**Question.** Below threshold, how does the inner fringe capacitance between a double gate and the source plane scale with body thickness, gate dielectric and permittivity? What is it for a 7 nm germanium fin?

**Answer**

Take a long, undoped body with mobile charge omitted. Its thickness is $t$ and its permittivity $\varepsilon=\kappa_s\varepsilon_0$. The dielectric on each side has thickness $d$ and relative permittivity $\kappa_d$, so the gates are $T=t+2d$ apart. The case $\kappa_d=\kappa_s$ is solved in closed form, and unequal permittivities are treated in their two limits.

**Closed form**

The gates ($y=0$ and $y=T$, $x>0$) are at $V$, and the source plane ($x=0$, $0<y<T$) is at zero. For $\kappa_d=\kappa_s$ the bounded solution of Laplace's equation is

$$\phi=V\left[1-\frac2\pi\arctan\frac{\sin(\pi y/T)}{\sinh(\pi x/T)}\right],\qquad \left.\frac{\partial\phi}{\partial x}\right|_{x=0}=\frac{2V}{T\sin(\pi y/T)} .$$

Integrate the flux density $\varepsilon\,\partial\phi/\partial x$ over the body's face, $d<y<T-d$, and divide by $V$:

$$C=\frac{4\varepsilon}{\pi}\ln\cot\frac{\pi d}{2T}.$$

This is per unit width (along the fin height), with both gates counted.

**Dimensional analysis**

$C/\varepsilon$ is dimensionless, so at given $\kappa_d/\kappa_s$ it depends on the lengths through $r=d/t$ alone. Scaling $t$ and $d$ by the same factor leaves $C$ unchanged. The next two expansions are for $\kappa_d=\kappa_s$, with $s=d/T=r/(1+2r)$.

**Thin dielectric, $r\ll1$**

From $\ln\cot z=-\ln z-z^2/3-\dots$ with $z=\pi s/2$,

$$C\simeq\frac{4\varepsilon}{\pi}\left[\ln\frac{2}{\pi s}-\frac{\pi^2s^2}{12}\right]=\frac{4\varepsilon}{\pi}\left[\ln\frac{2}{\pi r}+2r+O(r^2)\right].$$

At fixed $t$ the leading correction is linear, because $T$ itself contains $d$.

**Thick dielectric, $r\gg1$**

Put $\theta=\pi t/(2T)$. Then $\ln\cot(\pi/4-\theta/2)=\theta+\theta^3/6+\dots$, so

$$C\simeq\frac{2\varepsilon t}{T}\left[1+\frac{\pi^2t^2}{24T^2}\right]=\frac{\varepsilon t}{d}\left[1-\frac{t}{2d}+O(t^2/d^2)\right].$$

**Unequal permittivities**

Hold $t$ and $d$ fixed. For $\kappa_s/\kappa_d\to\infty$ the potential is uniform across the body to leading order, and Gauss's law for a slice of the body gives

$$\kappa_s t\,\phi''=\frac{2\kappa_d}{d}(\phi-V),\qquad \phi=V\left(1-e^{-x/\lambda}\right),\qquad \lambda=\sqrt{\frac{\kappa_s t d}{2\kappa_d}} .$$

In this limit $\lambda\gg t,d$, as the slice equation requires. The flux at $x=0$ gives

$$C\simeq\frac{\kappa_s\varepsilon_0t}{\lambda}=\varepsilon_0\sqrt{\frac{2\kappa_s\kappa_d t}{d}} .$$

For $\kappa_s/\kappa_d\to0$ the normal field in the dielectric vanishes at the body's surface to leading order. The potential in the dielectric, and with it the potential on the body's surface, then contains neither permittivity. These surface values fix the potential in the body, so $C\simeq\kappa_s\varepsilon_0\,g(d/t)$ with a function $g$ of the lengths alone.

Varying one parameter at a time gives the following, where the rows for $t$ and $d$ are for $\kappa_d=\kappa_s$:

| Parameter | Towards zero | Towards infinity |
|---|---|---|
| $t$ | $C\propto t$ | $C$ grows as $\ln t$ |
| $d$ | $C$ grows as $\ln(1/d)$ | $C\propto1/d$ |
| $\kappa_d$ | $C\propto\sqrt{\kappa_d}$ | $C$ tends to a constant |
| $\kappa_s$ | $C\propto\kappa_s$ | $C\propto\sqrt{\kappa_s}$ |

**Crossover**

For $\kappa_d=\kappa_s$ the leading forms $\ln[2/(\pi s)]$ and $\pi(1-2s)/2$ never intersect: their difference is smallest at $s=1/\pi$, where it equals $1+\ln2-\pi/2>0$. Define the crossover instead by equal absolute errors:

$$2\ln\cot\frac{\pi s}{2}=\ln\frac{2}{\pi s}+\frac{\pi}{2}(1-2s).$$

The thin-form error rises with $s$ and the thick-form error falls, so the root is unique: $s_c=0.277$, or $r_c=0.619$. In terms of each length, the crossover lies at $t=d/r_c$ and $d=r_ct$.

**Germanium fin**

Use $\kappa_s=16.2$ (compiled value, 300 K, Ioffe Institute) and an assumed dielectric with $d=2$ nm and $\kappa_d=\kappa_s$. Then $T=11$ nm and $r=0.286$, on the thin-dielectric side.

| Expression | $C$ (pF/m) |
|---|---|
| Closed form | 224 |
| Thin, leading | 229 |
| Thin, with $s^2$ correction | 224 |
| Thick, leading ($2\varepsilon t/T$) | 183 |
| Thick, with $t^2/T^2$ correction | 213 |

For this fin, the crossover would need $d=4.33$ nm. These capacitances belong to the model with the assumed dielectric.

The plot below shows the closed form and the two leading forms against $d$, with $t=7$ nm and $\kappa_d=\kappa_s=16.2$ held fixed. The closed form lies between the other two, approaching the thin form at small $d$ and the thick form at large $d$. The vertical line marks the crossover, where the two leading forms have equal absolute errors.

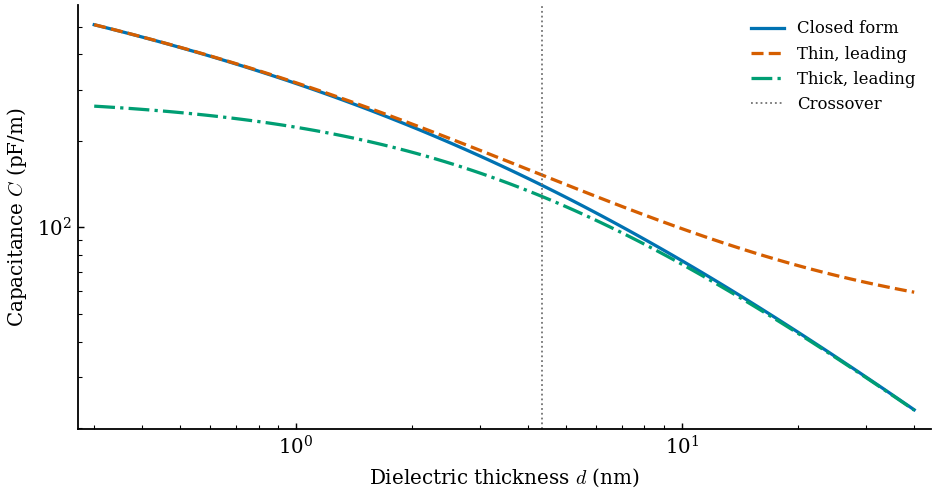

